# How far a tenfold excess bends a first-order decay

## Set the scene

Consider a parcel of gas downstream of a nitrogen plasma, in a model where nitrogen atoms are consumed by one elementary reaction:

$$\mathrm{N + NO \to N_2 + O}.$$

The parcel is well mixed and has fixed volume and temperature. No other process creates or removes N or NO. Write $a$ and $b$ for the number densities of N and NO, with initial values $a_0$ and $b_0=m a_0$, where $m>1$. The rate law is

$$-\frac{da}{dt}=-\frac{db}{dt}=k\,a\,b ,$$

with $k$ constant. The conversion of N is $X=1-a/a_0$.

The pseudo-first-order approximation replaces $b$ by $b_0$, which turns the rate law into $-da/dt=(k b_0)\,a$. Suppose one reading of $X$ is taken at time $t$ and interpreted in this way. It yields the apparent constant

$$k_{\rm obs}=\frac{-\ln(1-X)}{t}.$$

The relative bias of this constant is

$$\delta=\frac{k_{\rm obs}}{k b_0}-1 .$$

Two abbreviations shorten the algebra:

$$L=-\ln(1-X),\qquad \tau=k b_0 t .$$

With them, $k_{\rm obs}/(k b_0)=L/\tau$. The approximation says $L=\tau$, and the task is to find how the two differ.

**Predict.** Will $k_{\rm obs}$ lie above or below $k b_0$?

**Check.** NO is consumed, so $b<b_0$ at every $t>0$. N therefore decays more slowly than the approximation says, and $k_{\rm obs}<k b_0$. The bias is negative.

## The result to be derived

For $0<X<1$, the integrated rate law is

$$k b_0 t=\frac{m}{m-1}\,\ln\frac{m-X}{m(1-X)} .\tag{1}$$

At fixed $X$ and to order $1/m$, the apparent constant is

$$k_{\rm obs}=k b_0\left[1-\frac1m\left(1+\frac{X}{\ln(1-X)}\right)\right].\tag{2}$$

The local decay constant, defined as $\lambda=-d\ln a/dt$, is

$$\lambda=k(b_0-a_0X),\tag{3}$$

and it drifts from $k b_0$ at the start towards $k(b_0-a_0)$ at late times.

## Route A: separate, integrate, expand

### Step A1. Reduce to one variable

Each reaction event removes one N and one NO, so both densities have fallen by $a_0X$:

$$a=a_0(1-X),\qquad b=a_0(m-X).$$

**Predict.** What does the rate law become when it is written for $X$?

**Check.** Since $da/dt=-a_0\,dX/dt$, division by $a_0$ gives

$$\frac{dX}{dt}=k a_0(1-X)(m-X).$$

The right side is positive for $0\le X<1$. Thus $X$ rises steadily with time and can serve as the integration variable.

### Step A2. Separate and split

Separation gives

$$k a_0 t=\int_0^X\frac{dx}{(1-x)(m-x)} .$$

**Predict.** Which combination of $1/(1-x)$ and $1/(m-x)$ equals the integrand?

**Check.** Their difference is

$$\frac1{1-x}-\frac1{m-x}=\frac{m-1}{(1-x)(m-x)},$$

so the integrand is this difference divided by $m-1$. Integration term by term gives

$$k a_0t=\frac1{m-1}\left[-\ln(1-X)+\ln\frac{m-X}{m}\right].$$

Multiplying by $m$ turns $k a_0 t$ into $k b_0 t$, and joining the logarithms produces equation (1).

### Step A3. Expose the small quantity

In the abbreviations introduced above, equation (1) reads

$$\tau=\frac{m}{m-1}\left[L+\ln\left(1-\frac Xm\right)\right].$$

Two places contain $m$: the prefactor and the second logarithm.

**Predict.** Do their first-order corrections push $\tau$ in the same direction?

**Check.** They oppose each other. At fixed $X$,

$$\frac{m}{m-1}=1+\frac1m+O(m^{-2}),\qquad \ln\left(1-\frac Xm\right)=-\frac Xm+O(m^{-2}).$$

The prefactor lengthens the time and the logarithm shortens it. Multiplying out,

$$\tau=L+\frac{L-X}{m}+O(m^{-2}).$$

The net correction is positive, because

$$L=\int_0^X\frac{dx}{1-x}>\int_0^X dx=X .$$

### Step A4. Invert

Now form the ratio that defines the apparent constant:

$$\frac{k_{\rm obs}}{k b_0}=\frac L\tau=\frac{1}{1+(L-X)/(mL)+O(m^{-2})}=1-\frac1m\left(1-\frac XL\right)+O(m^{-2}).$$

Replacing $L$ by $-\ln(1-X)$ changes the sign in front of $X$ and gives equation (2).

### Step A5. Find the local constant

From the rate law, $\lambda=-(1/a)\,da/dt=k b$. Inserting $b=a_0(m-X)=b_0-a_0X$ gives equation (3). At $X=0$ its value is $k b_0$.

**Predict.** How long does the parcel take to reach $X=1$?

**Check.** The logarithm in equation (1) grows without bound as $X\to1$. Full conversion is therefore approached as $t\to\infty$, where $\lambda\to k(b_0-a_0)$. This completes Route A.

## Route B: compare logarithms, then average

This route starts again from the rate law. It uses no partial fractions and does not expand equation (1).

### Step B1. Find a quantity that grows linearly

Divide the rate law for N by $a$, and that for NO by $b$:

$$\frac{d\ln a}{dt}=-k b,\qquad \frac{d\ln b}{dt}=-k a .$$

The first equation already gives the local constant, $\lambda=k b$.

**Predict.** Which combination of the two logarithms has a constant slope?

**Check.** Subtract the first equation from the second:

$$\frac{d}{dt}\ln\frac ba=k(b-a).$$

The reaction removes N and NO in equal numbers, so $b-a$ keeps its initial value $b_0-a_0$. Hence

$$\ln\frac ba=\ln m+k(b_0-a_0)t .$$

The ratio $b/a$ equals $(m-X)/(1-X)$, and $k(b_0-a_0)t=\tau(m-1)/m$. Solving for $\tau$ gives equation (1) without an integral over $X$.

### Step B2. Read off the whole time course

Let $q=e^{-k(b_0-a_0)t}$. The linear law says

$$\frac{m-X}{1-X}=\frac mq .$$

**Predict.** Solve for $X$ and find its limit at late times.

**Check.** Cross-multiplication gives $q(m-X)=m(1-X)$, so

$$X=\frac{m(1-q)}{m-q}.$$

As $t\to\infty$, $q\to0$ and $X\to1$. With $b=b_0-a_0X$, the local constant falls from $k b_0$ to the limit $k(b_0-a_0)$, as equation (3) states.

### Step B3. Turn the apparent constant into an average

Integrate $d\ln a/dt=-k b$ from 0 to $t$ and divide by $-t$:

$$k_{\rm obs}=\frac1t\int_0^t k\,b(t')\,dt' .$$

The apparent constant is the time average of the local constant. Inserting $b=b_0(1-X/m)$ gives

$$\frac{k_{\rm obs}}{k b_0}=1-\frac{\bar X}{m},\qquad \bar X=\frac1\tau\int_0^\tau X(\sigma)\,d\sigma .\tag{4}$$

Here $\sigma$ is the scaled time that runs from 0 to $\tau$. No expansion has been made yet.

**Predict.** To obtain the bias to order $1/m$, how accurately must $\bar X$ be known?

**Check.** Its leading value suffices, because equation (4) already divides $\bar X$ by $m$.

### Step B4. Bound the time course

Because $0\le X\le1$, the average satisfies $0\le\bar X\le1$. Equation (4) with $k_{\rm obs}/(k b_0)=L/\tau$ then gives

$$\left(1-\frac1m\right)\tau\le L\le\tau .$$

Since $X=1-e^{-L}$, this becomes

$$1-e^{-(1-1/m)\tau}\le X\le1-e^{-\tau}.$$

At bounded $\tau$ the two limits differ by a term of order $1/m$. The leading time course is therefore $1-e^{-\tau}$.

### Step B5. Average and return to the conversion

**Predict.** What is the average of $1-e^{-\sigma}$ over the interval from 0 to $\tau$?

**Check.** The integral is $\tau-1+e^{-\tau}$, so

$$\bar X=1-\frac{1-e^{-\tau}}{\tau}+O(m^{-1}).$$

The reading supplies $X$ rather than $\tau$. The bounds of Step B4 give $L\le\tau\le Lm/(m-1)$, so at fixed $X$ we have $\tau=L+O(m^{-1})$. Replacing $\tau$ by $L$, and $1-e^{-L}$ by $X$, leaves

$$\bar X=1-\frac XL+O(m^{-1}).$$

Insertion into equation (4) gives equation (2). This completes Route B.

## What each route assumes

Both routes share these premises:

- The rate is first order in N and first order in NO.
- The coefficient $k$, the volume and the temperature are constant, and the parcel is well mixed.
- N and NO disappear in equal numbers through this reaction alone.
- NO is in excess, $m>1$, and the reading lies at $0<X<1$.
- For equation (2), $m$ is large while $X$ is held fixed.

They use the premises differently:

| Step | Route A | Route B |
|---|---|---|
| Integrated law | $X$ increases with time, so the variables can be separated | $a$ and $b$ are positive, and $b-a$ is conserved |
| Bias to order $1/m$ | Series for the prefactor and logarithm at fixed $X$ | Average of the leading time course, with bounds on $X$ |
| Use of equation (1) for the bias | Required | Not required |

The average in Step B3 needs less than the full list. It follows from $-da/dt=k a b$ with constant $k$, whatever the course of $b$. The stoichiometry enters when $b$ is expressed through $X$.

## Put in the tenfold excess

Take $m=$ 10 and $a_0=$ 10¹³ cm⁻³. The rate coefficient is an assumed model parameter, $k=$ 3 × 10⁻¹¹ cm³ s⁻¹. The approximation then predicts a decay constant $k b_0=$ 3000 s⁻¹.

**Predict.** At half conversion, is the bias closer to zero or to $-1/m$?

**Check.** Set $X=1/2$ in equation (2). The bias to order $1/m$ is

$$\delta_{1/2}=-\frac1m\left(1-\frac1{2\ln2}\right).$$

The bracket equals 0.279, so the bias is closer to zero. For the tenfold excess it is −2.79 %, while equation (1) without expansion gives −2.81 %.

In the model parcel, equation (1) puts half conversion at 0.238 ms. A reading at that moment gives $k_{\rm obs}=$ 2916 s⁻¹. Over the whole reaction the local constant drifts from 3000 s⁻¹ to 2700 s⁻¹.

The next table compares three relative deviations from $k b_0$, all in percent and all for the tenfold excess. The last column is $-X/m$, from equation (3).

| $X$ | Bias from (1) | Bias from (2) | Deviation of $\lambda$ |
|---|---|---|---|
| 1/10 | −0.510 | −0.509 | −1.00 |
| 1/2 | −2.81 | −2.79 | −5.00 |
| 9/10 | −6.16 | −6.09 | −9.00 |

**Predict.** Why does $\lambda$ deviate more than $k_{\rm obs}$ in each row?

**Check.** The local constant falls steadily, and $k_{\rm obs}$ averages it from the start. An average over a falling quantity exceeds its final value, so

$$k(b_0-a_0X)<k_{\rm obs}<k b_0 .$$

This gives the bound $|\delta|<X/m$ for any $m>1$.

The plot below shows the three deviations of the table as functions of the conversion $X$, with the excess held at $m=$ 10. The biases from equations (1) and (2) nearly coincide, while the deviation of $\lambda$ lies below both.

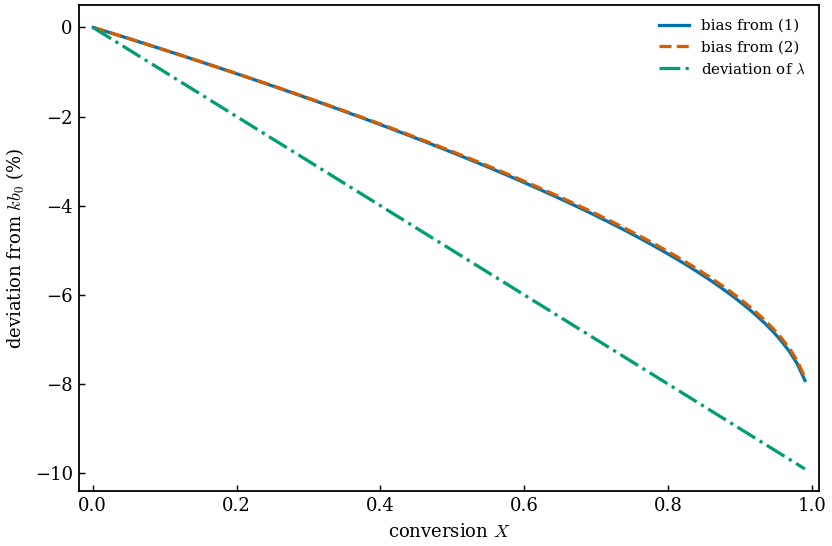

## Examine the two ends

**Predict.** For small $X$, what fraction of the local deviation appears in the bias?

**Check.** Half of it. Expanding $\ln(1-X)=-X-X^2/2-\dots$ gives

$$1+\frac{X}{\ln(1-X)}=\frac X2+O(X^2),$$

so equation (2) becomes $\delta\approx-X/(2m)$. Early in the reaction $X$ grows linearly with time, and the average of a linear rise from zero is half its final value.

At the other end, rearranging equation (1) gives

$$\frac{k_{\rm obs}}{k b_0}=\left(1-\frac1m\right)\frac{L}{L+\ln(1-X/m)} .$$

As $X\to1$, $L$ grows without bound while the added logarithm stays finite. The last fraction tends to 1, and $k_{\rm obs}\to k(b_0-a_0)$. The average and the local constant share the same late limit.

The drift also gives the logarithmic plot its shape. Differentiating $d\ln a/dt=-k b$ once more yields

$$\frac{d^2\ln a}{dt^2}=-k\frac{db}{dt}=k^2ab>0 .$$

The plot of $\ln a$ against $t$ is convex: it descends and becomes less steep.

## Practise

**Problem 1.** Which excess limits the magnitude of the bias at half conversion to 0.01?

*Solution.* Equation (2) gives $m=(1-1/(2\ln2))/|\delta|$, which is 27.87. Solving equation (1) numerically for the same bias gives 27.94.

**Problem 2.** Two readings, $X_1$ at $t_1$ and $X_2$ at a later $t_2$, define the slope $k_{12}=(L_2-L_1)/(t_2-t_1)$, where $L_i=-\ln(1-X_i)$. Predict whether discarding the early part of the decay reduces the bias, then find the bias to order $1/m$.

*Solution.* The slope averages the local constant between the readings. The leading time course has the average

$$1-\frac{e^{-\tau_1}-e^{-\tau_2}}{\tau_2-\tau_1}$$

over that interval. Replacing $\tau_i$ by $L_i$ gives

$$\frac{k_{12}}{k b_0}=1-\frac1m\left(1-\frac{X_2-X_1}{L_2-L_1}\right)+O(m^{-2}).$$

For $X_1=1/2$ and $X_2=9/10$ the large bracket is 0.751. A single reading at $X=9/10$, counted from the start, has 0.609 in its place. Discarding the early part increases the bias, because the remaining interval has the smaller local constants.

**Problem 3.** Consider a model reaction in which two B disappear for each A, while the rate law remains $-da/dt=k a b$. Let $m>2$. Predict the change in the bias.

*Solution.* Now $b=a_0(m-2X)=b_0(1-2X/m)$. The averaging argument gives $k_{\rm obs}/(k b_0)=1-2\bar X/m$. The leading time course is still $1-e^{-\tau}$, so the bias to order $1/m$ doubles:

$$\delta=-\frac2m\left(1+\frac{X}{\ln(1-X)}\right)+O(m^{-2}).$$

The local constant drifts from $k b_0$ towards $k(b_0-2a_0)$.

**Problem 4.** A reading gives $X$, $t$ and the initial densities. How can $k$ be recovered without the pseudo-first-order approximation?

*Solution.* Divide equation (1) by $b_0t$ and use $b_0=m a_0$:

$$k=\frac{1}{(b_0-a_0)t}\ln\frac{m-X}{m(1-X)} .$$

Each reading then yields the same $k$ under the stated premises, because the depletion of NO is contained in the logarithm.